Dear colleague,

When vibrational wavefunctions are normalised to the plain volume $dq$ of the internal coordinates, their kinetic energy operator contains a multiplicative term, the pseudopotential $U$, which is fixed by the masses and the coordinates. I shall derive it for you twice, first by transforming derivatives and then by varying an energy integral. I shall then work it out for the bend of H₂O, normalised to $d\theta$ in place of $\sin\theta\,d\theta$, and set out what each route assumes.

## Conventions and the statement

Take $N$ point nuclei with masses $m_a$. Let $x_i$ be their $3N$ Cartesian coordinates, each multiplied by the square root of its mass. The kinetic energy operator is

$$T_x=-\frac{\hbar^2}{2}\sum_i\frac{\partial^2}{\partial x_i^2}.$$

I replace the $x_i$ by coordinates $Q_A$: the centre of mass, three Euler angles $(\varphi,\beta,\chi)$ in the $zyz$ convention, and $3N-6$ shape coordinates $q_k$. The body-frame positions $\mathbf r_a(q)$ are measured from the centre of mass and have three continuous derivatives. I treat states of zero total momentum and zero angular momentum, so the Cartesian wavefunction $\Psi$ is a function of the shape alone. Repeated coordinate indices are summed, and $\partial_k=\partial/\partial q_k$.

With body axes $\mathbf e_\alpha$, the vibrational and rotational t-vectors are

$$\mathbf t_{ak}=\frac{\partial\mathbf r_a}{\partial q_k},\qquad \mathbf t_{a\alpha}=\mathbf e_\alpha\times\mathbf r_a .$$

The velocity of nucleus $a$ relative to the centre of mass is $\mathbf t_{ak}\dot q_k+\mathbf t_{a\alpha}\omega_\alpha$, where $\omega_\alpha$ are the body components of the angular velocity. The classical kinetic energy therefore has the mass-weighted covariant metric

$$\mathsf g_{\rho\sigma}=\sum_a m_a\,\mathbf t_{a\rho}\cdot\mathbf t_{a\sigma},\qquad g=\det\mathsf g,\qquad G=\mathsf g^{-1}, \tag{1}$$

in which $\rho$ and $\sigma$ run over vibrations and rotations together. You must keep the rotational rows even for a non-rotating state: $g$ is the determinant of the whole matrix, and $G_{kl}$ is the vibrational block of the whole inverse. I work in a region where $g>0$.

The rates of the Euler angles are $(\dot\varphi,\dot\beta,\dot\chi)^{\mathsf T}=W\omega$, with

$$W=\begin{pmatrix}-\cos\chi/\sin\beta&\sin\chi/\sin\beta&0\\ \sin\chi&\cos\chi&0\\ \cot\beta\cos\chi&-\cot\beta\sin\chi&1\end{pmatrix},\qquad |\det W|=\frac1{\sin\beta}.$$

Let $X_{iA}=\partial x_i/\partial Q_A$ be the Jacobian matrix and $\gamma=X^{\mathsf T}X$ the metric of all $3N$ coordinates. The centre of mass separates with the total mass $m_{\rm tot}$, and $W$ converts angular velocities into rates of angles. Hence

$$D\equiv|\det X|=m_{\rm tot}^{3/2}\sin\beta\,\sqrt g,\qquad (\gamma^{-1})_{kl}=G_{kl}. \tag{2}$$

The mixed element $(\gamma^{-1})_{Al}$ equals $W_{A\alpha}G_{\alpha l}$ when $A$ is an Euler angle, and it vanishes when $A$ belongs to the centre of mass.

Integration over the orientation and over the centre of mass, confined to a periodic box, gives a constant that I absorb in $\Psi$. The norm is then $\int|\Psi|^2\sqrt g\,dq$, and the function normalised to plain $dq$ is $\psi=g^{1/4}\Psi$. The statement to be proved is that the kinetic energy acts on $\psi$ as

$$T\psi=-\frac{\hbar^2}{2}\,\partial_k\!\left(G_{kl}\,\partial_l\psi\right)+U\psi, \tag{3}$$

$$U=\frac{\hbar^2}{32}\left[G_{kl}\frac{(\partial_kg)(\partial_lg)}{g^2}+4\,\partial_k\!\left(G_{kl}\frac{\partial_lg}{g}\right)\right]. \tag{4}$$

With the abbreviations $f_k=\tfrac14\partial_k\ln g$ and $v_k=G_{kl}f_l$, equation (4) reads

$$U=\frac{\hbar^2}{2}\left(f_kv_k+\partial_kv_k\right). \tag{5}$$

A constant factor in $g$ drops out of $f_k$ and so has no effect on $U$.

## First route: transforming the derivatives

Let $S=X^{-1}$, so that $S_{Ai}=\partial Q_A/\partial x_i$ and $SS^{\mathsf T}=\gamma^{-1}$. The chain rule gives, for any smooth function $F$,

$$\frac{\partial F}{\partial x_i}=S_{Ai}\,\partial_AF .$$

I need a second form of this derivative, with the coefficients standing behind $\partial_A$. Jacobi's formula for the derivative of a determinant and the rule for the derivative of an inverse matrix give

$$\partial_AD=D\,S_{Bj}\,\partial_AX_{jB},\qquad \partial_AS_{Ai}=-S_{Aj}\,(\partial_AX_{jB})\,S_{Bi}.$$

Combining them, and exchanging the summed labels $A$ and $B$ in the second, I find

$$\partial_A(DS_{Ai})=D\,S_{Ai}S_{Bj}\left(\partial_AX_{jB}-\partial_BX_{jA}\right)=0,$$

because both terms in the bracket are the same mixed second derivative of $x_j$. It follows that $\partial F/\partial x_i=D^{-1}\partial_A(DS_{Ai}F)$. Use this form for the outer derivative in the Laplacian and the plain chain rule for the inner one:

$$\sum_i\frac{\partial^2\Psi}{\partial x_i^2}=\frac1D\,\partial_A\!\left[D\,(\gamma^{-1})_{AB}\,\partial_B\Psi\right].$$

Since $\Psi$ depends on the shape alone, $B$ is a vibrational index $l$. The terms in which $A$ belongs to the centre of mass vanish with their mixed elements. Those in which $A$ is an Euler angle contain the factor $\partial_A(\sin\beta\,W_{A\alpha})$, summed over the three angles. For the three columns of $W$ this factor is

$$\cos\beta\sin\chi-\cos\beta\sin\chi,\qquad \cos\beta\cos\chi-\cos\beta\cos\chi,\qquad 0,$$

so these terms vanish as well. In the remaining terms $\sin\beta$ and the total mass cancel by (2), which leaves

$$T_x\Psi=-\frac{\hbar^2}{2}\,g^{-1/2}\,\partial_k\!\left(g^{1/2}G_{kl}\,\partial_l\Psi\right).$$

Now insert $\Psi=g^{-1/4}\psi$ and multiply by $g^{1/4}$, so that the operator acts on $\psi$ and returns a function with the same normalisation convention. The outcome is the Podolsky operator,

$$T\psi=-\frac{\hbar^2}{2}\,g^{-1/4}\,\partial_k\!\left[g^{1/2}G_{kl}\,\partial_l\!\left(g^{-1/4}\psi\right)\right]. \tag{6}$$

The powers of $g$ can be moved through the derivatives with $\partial_k(g^{\pm1/4}F)=g^{\pm1/4}(\partial_k\pm f_k)F$. They then cancel, and

$$T\psi=-\frac{\hbar^2}{2}\,(\partial_k+f_k)\left[G_{kl}\,(\partial_l\psi-f_l\psi)\right]. \tag{7}$$

Multiplying out, with $G_{kl}=G_{lk}$, gives

$$T\psi=-\frac{\hbar^2}{2}\left[\partial_k(G_{kl}\partial_l\psi)-(\partial_kv_k)\psi-v_k\partial_k\psi+v_l\partial_l\psi-f_kv_k\psi\right].$$

The third and fourth terms cancel. The second and fifth multiply $\psi$ and add up to (5), which proves (3) and (4).

## Second route: varying the energy integral

This time I start from the mean kinetic energy, written with first derivatives,

$$K=\frac{\hbar^2}{2}\int\sum_i\left|\frac{\partial\Psi}{\partial x_i}\right|^2d^{3N}x .$$

I define $T$ as the operator that represents the first variation of $K$ in the chosen volume element:

$$\delta K=\int\delta\psi^*\,T\psi\;dq+\text{complex conjugate}.$$

With this definition, making the total energy stationary at fixed $\int|\psi|^2dq$ gives $(T+V)\psi=E\psi$ for a potential $V$.

The column of derivatives $\partial_A\Psi$ is $X^{\mathsf T}$ times the Cartesian gradient. The squared length of that gradient is therefore $(\gamma^{-1})_{AB}\,\partial_A\Psi^*\partial_B\Psi$, which for a function of the shape is $G_{kl}\,\partial_k\Psi^*\partial_l\Psi$. By the change-of-variables theorem the volume element is $D\,dQ$. The integral over orientation and centre of mass gives the same constant as in the norm, so

$$K=\frac{\hbar^2}{2}\int G_{kl}\,\partial_k\Psi^*\,\partial_l\Psi\,\sqrt g\;dq. \tag{8}$$

Give one factor $g^{1/4}$ of the weight to each derivative. Since $g^{1/4}\partial_k\Psi=\partial_k\psi-f_k\psi$,

$$K=\frac{\hbar^2}{2}\int G_{kl}\,(\partial_k\psi-f_k\psi)^*(\partial_l\psi-f_l\psi)\;dq. \tag{9}$$

Because $G$ is real and symmetric, the two cross terms combine into a derivative of the probability density:

$$K=\frac{\hbar^2}{2}\int\left[G_{kl}\,\partial_k\psi^*\partial_l\psi-v_k\,\partial_k|\psi|^2+f_kv_k|\psi|^2\right]dq .$$

Apply Gauss's theorem to the middle term. With $d\Sigma_k$ the outward surface element of the region in $q$ space,

$$K=\int\left[\frac{\hbar^2}{2}G_{kl}\,\partial_k\psi^*\partial_l\psi+\frac{\hbar^2}{2}(f_kv_k+\partial_kv_k)|\psi|^2\right]dq-\frac{\hbar^2}{2}\oint v_k|\psi|^2\,d\Sigma_k. \tag{10}$$

The coefficient of $|\psi|^2$ in the volume integral enters the energy as a potential does, and it is the function (5).

Finally take a variation $\delta\psi$ that vanishes near the boundary. The surface term does not change. One integration by parts in the first term gives

$$\delta K=\int\delta\psi^*\left[-\frac{\hbar^2}{2}\partial_k(G_{kl}\partial_l\psi)+U\psi\right]dq+\text{complex conjugate}.$$

As $\delta\psi$ is arbitrary in the interior, the bracket is $T\psi$, which proves (3) and (4) again. If you vary (9) without expanding it, the same integration by parts gives the factored form (7), and hence the Podolsky operator (6).

## Evaluating the operator point by point

At any geometry you can form the t-vectors, assemble the matrix (1) and invert it numerically. The derivatives needed in (5) follow from the same inverse:

$$f_k=\tfrac14\operatorname{tr}(G\,\partial_k\mathsf g),\qquad \partial_kG=-G\,(\partial_k\mathsf g)\,G,$$

$$\partial_kf_l=\tfrac14\operatorname{tr}\!\left(G\,\partial_k\partial_l\mathsf g-G\,\partial_k\mathsf g\;G\,\partial_l\mathsf g\right).$$

The products and traces run over vibrational and rotational indices. With $\partial_kv_k=(\partial_kG_{kl})f_l+G_{kl}\,\partial_kf_l$, the pseudopotential at a point is thus determined by $\mathbf r_a$ and its first three derivatives at that point. You need no closed formula for $G$.

## The bend of H₂O

Let $m$ be the hydrogen mass, $M$ the oxygen mass and $1/\mu=1/m+1/M$. The shape coordinates are the bond lengths $b_1,b_2$ and the bond angle $\theta$. I place the bond vectors at $\mathbf b_1=b_1(0,0,1)$ and $\mathbf b_2=b_2(\sin\theta,0,\cos\theta)$. The oxygen is then at $\mathbf r_{\rm O}=-m(\mathbf b_1+\mathbf b_2)/(2m+M)$, and the hydrogens are at $\mathbf r_{\rm O}+\mathbf b_1$ and $\mathbf r_{\rm O}+\mathbf b_2$.

For each Cartesian direction, the velocities of the two bond vectors enter the kinetic energy with the mass matrix $m\delta_{ij}-m^2/(2m+M)$, whose determinant is $m^2M/(2m+M)$. The linear map from $(\dot b_1,\dot b_2,\dot\theta,\omega)$ to the six velocity components has a determinant of modulus $b_1^2b_2^2\sin\theta$. Therefore

$$g=\left(\frac{m^2M}{2m+M}\right)^3b_1^4\,b_2^4\sin^2\theta,\qquad (f_1,f_2,f_\theta)=\left(\frac1{b_1},\frac1{b_2},\frac{\cot\theta}{2}\right).$$

Up to a constant, $\psi=b_1b_2\sqrt{\sin\theta}\;\Psi$, and its volume element is $db_1\,db_2\,d\theta$.

To obtain the inverse in closed form, I write $\gamma^{-1}=SS^{\mathsf T}$ as $G_{kl}=\sum_am_a^{-1}\nabla_aq_k\cdot\nabla_aq_l$. With unit bond vectors $\mathbf n_1,\mathbf n_2$, the gradients at the first hydrogen are $\nabla_1b_1=\mathbf n_1$, $\nabla_1b_2=0$ and $\nabla_1\theta=(\mathbf n_1\cos\theta-\mathbf n_2)/(b_1\sin\theta)$. Those at the second follow by exchanging the labels. Each gradient at the oxygen is minus the sum of the two at the hydrogens, because a translation leaves the shape unchanged. The scalar products give

$$G_{11}=G_{22}=\frac1\mu,\qquad G_{12}=\frac{\cos\theta}{M},\qquad G_{1\theta}=-\frac{\sin\theta}{Mb_2},\qquad G_{2\theta}=-\frac{\sin\theta}{Mb_1},$$

$$G_{\theta\theta}=C-\frac{2\cos\theta}{Mb_1b_2},\qquad C=\frac1\mu\left(\frac1{b_1^2}+\frac1{b_2^2}\right).$$

From these,

$$v_1=\frac1{\mu b_1}+\frac{\cos\theta}{2Mb_2},\qquad v_\theta=-\frac{2\sin\theta}{Mb_1b_2}+\tfrac12G_{\theta\theta}\cot\theta,$$

and $v_2$ is $v_1$ with the labels exchanged. The two sums in (5) are

$$f_kv_k=C+\tfrac14G_{\theta\theta}\cot^2\theta,\qquad \partial_kv_k=-C-\frac{\cos\theta}{Mb_1b_2}-\frac{G_{\theta\theta}}{2\sin^2\theta}.$$

Adding them, with $\cos\theta/(Mb_1b_2)=(C-G_{\theta\theta})/2$, yields

$$U=-\frac{\hbar^2}{4}\,C-\frac{\hbar^2}{8}\,G_{\theta\theta}\cot^2\theta. \tag{11}$$

You can check this against the Cartesian operator with the function $\Psi=\mathbf b_1\cdot\mathbf b_2=b_1b_2\cos\theta$. Its Laplacian is zero in the coordinates of either hydrogen and 6 in those of the oxygen, so $T_x\Psi=-3\hbar^2/M$. Equations (3) and (11), applied to $b_1b_2\sqrt{\sin\theta}\,\Psi$, return this constant times $b_1b_2\sqrt{\sin\theta}$, as they must.

### A one-dimensional model

I now restrict the wavefunction to a product $u(b_1)u(b_2)\psi(\theta)$, with a fixed real normalised $u$ that vanishes at the ends of its range. On averaging over the bonds, the terms with $G_{12}$, $G_{1\theta}$ and $G_{2\theta}$ drop out, since each contains $\int uu'\,db=0$. The stretching energy is a constant, which I remove. For $u$ concentrated at a length $b_0$, and with primes on functions of $\theta$ denoting $d/d\theta$, the bending operator is

$$H\psi=-(\Gamma\psi')'+(U_b+V)\psi,$$

$$\Gamma=\frac{\hbar^2}{b_0^2}\left(\frac1\mu-\frac{\cos\theta}{M}\right),\qquad U_b=-\frac{\hbar^2}{2\mu b_0^2}-\frac{\Gamma}{4}\cot^2\theta. \tag{12}$$

To express the same model in the volume $\sin\theta\,d\theta$, put $\psi=\sqrt{\sin\theta}\,\Phi$. The $\cot^2\theta$ terms cancel, and the kinetic part acts on $\Phi$ as

$$-\frac{(\Gamma\sin\theta\,\Phi')'}{\sin\theta}-\frac{\hbar^2\cos\theta}{Mb_0^2}\,\Phi=\tfrac12(\Gamma\Lambda+\Lambda\Gamma)\Phi,\qquad \Lambda\Phi=-\frac{(\sin\theta\,\Phi')'}{\sin\theta}. \tag{13}$$

For numbers I take the masses $m$ = 1 amu and $M$ = 16 amu and assume the potential $V=\tfrac12\kappa(\cos\theta-\cos\theta_e)^2$. The assumed parameters are $b_0$ = 1 Å, $\theta_e$ = 105° and $\kappa$ = 5 eV, so the levels below belong to this model. Energies are divided by $hc$ and measured from the minimum of $V$.

I diagonalise (13) plus $V$ in the first 32 normalised Legendre polynomials. There $\Lambda$ is diagonal with elements $n(n+1)$, and $\langle n|\cos\theta|n+1\rangle=(n+1)/\sqrt{(2n+1)(2n+3)}$.

I diagonalise (12) on 32 equally spaced interior points $\theta_j=j\Delta$, which divide the range from 0 to $\pi$ into equal steps. In the sinc representation, $-d^2/d\theta^2$ is the matrix $P$ with diagonal elements $\pi^2/(3\Delta^2)$ and off-diagonal elements $2(-1)^{i-j}/[(i-j)\Delta]^2$. The derivative term of (12) becomes $\tfrac12(\Gamma P+P\Gamma)+\tfrac12\Gamma''$, and functions of $\theta$ are diagonal.

| Bending quanta | Legendre basis, $\sin\theta\,d\theta$ (cm⁻¹) | Grid, $d\theta$, with $U_b$ (cm⁻¹) | Grid, $d\theta$, without $U_b$ (cm⁻¹) |
|---|---|---|---|
| 0 | 797.50 | 797.50 | 816.41 |
| 1 | 2405.29 | 2405.29 | 2425.01 |
| 2 | 3963.75 | 3963.75 | 3984.57 |
| 3 | 5467.77 | 5467.77 | 5490.17 |

With $U_b$ included, the two normalisations agree for these levels to one part in $10^5$. At $\theta_e$ the pseudopotential is -18.56 cm⁻¹. Since $U_b\le-\hbar^2/(2\mu b_0^2)$ at every grid point, deleting it raises each eigenvalue by at least that magnitude, 17.91 cm⁻¹. Its angular dependence also changes the intervals that you would read from a spectrum: the model's fundamental is 1607.78 cm⁻¹ with $U_b$ and 1608.59 cm⁻¹ without it. A shift of the energy zero therefore cannot replace it.

Compared with its constant part $-\hbar^2/(2\mu b_0^2)$, the full pseudopotential $U_b$ of (12) lies lower at every angle except $\theta=\pi/2$, as the plot shows for $m$ = 1 amu, $M$ = 16 amu and $b_0$ = 1 Å. At $\theta_e$ the gap is only 0.65 cm⁻¹, but you can see the $\cot^2\theta$ term widen it on both sides of the right angle, steeply so as the molecule opens towards linearity.

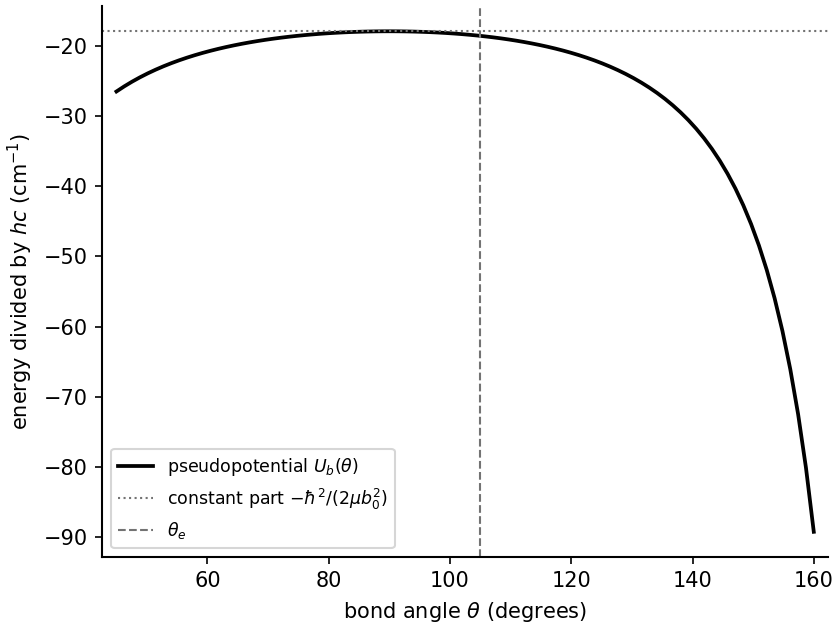

## What each route assumes

**Both routes** assume point nuclei with Cartesian kinetic energy, a complete set of shape coordinates, zero total momentum and angular momentum, and a region with $g>0$. Neither assumes small amplitudes or a particular potential, and both admit any body frame that is a smooth function of the shape.

**The first route** takes the Cartesian differential operator as its premise. It needs a square, invertible Jacobian, equal mixed derivatives of the coordinate map, and a twice differentiable wavefunction. Its steps are local, so it needs no boundary condition and supplies none.

For the bend you must add that condition at the linear geometry, where $g=0$. With $\epsilon=\pi-\theta$, the pseudopotential (12) diverges as $-\Gamma/(4\epsilon^2)$. The leading terms of the wave equation are then $d^2\psi/d\epsilon^2+\psi/(4\epsilon^2)=0$, with solutions $\sqrt\epsilon$ and $\sqrt\epsilon\ln\epsilon$. Both vanish at $\epsilon=0$, so demanding $\psi=0$ does not choose between them. Requiring the Cartesian function $\Psi$ to be bounded selects $\sqrt\epsilon$.

**The second route** takes the energy integral and its stationarity as premises. It needs coordinates that cover configuration space once, apart from a set of zero volume. Up to (9) it uses first derivatives of the wavefunction and second derivatives of $\mathbf r_a$. The third derivatives enter with Gauss's theorem, in the step that isolates $U$.

Using the volume integral in (10) as the whole kinetic energy further assumes that the surface term vanishes. For H₂O, $v_\theta|\psi|^2$ tends to $-\tfrac12G_{\theta\theta}b_1^2b_2^2|\Psi|^2$ as $\theta\to\pi$, so this assumption fails for a state with amplitude at linearity. For such a state $|\partial_\theta\psi|^2$ and $-U|\psi|^2$ both grow as $1/\epsilon$, and their separate integrals diverge logarithmically. The integrand of (9) stays bounded there, because $\partial_k\psi-f_k\psi=g^{1/4}\partial_k\Psi$, and (9) is then the form to use for matrix elements.

**Rigid constraints** separate the two routes. If you fix the bond lengths before forming the metric, the Jacobian is no longer square and the first route does not apply. The second route runs unchanged from (8) onward and gives (3) and (4) with the reduced metric, provided you adopt (8) for that metric as an additional postulate. The resulting operator differs from (12). Deleting the stretching rows and columns of $\mathsf g$ before inversion replaces $G_{\theta\theta}$ by its Schur complement in $G$, which for $b_1=b_2=b_0$ is

$$G_{\theta\theta}^{\rm rigid}=G_{\theta\theta}-\frac{2\sin^2\theta}{M^2b_0^2\,(1/\mu+\cos\theta/M)}.$$

A bending calculation is therefore specified by its volume element together with the stage at which the bonds are frozen, and $G$ and $g$ in (4) must come from the same metric.

With best regards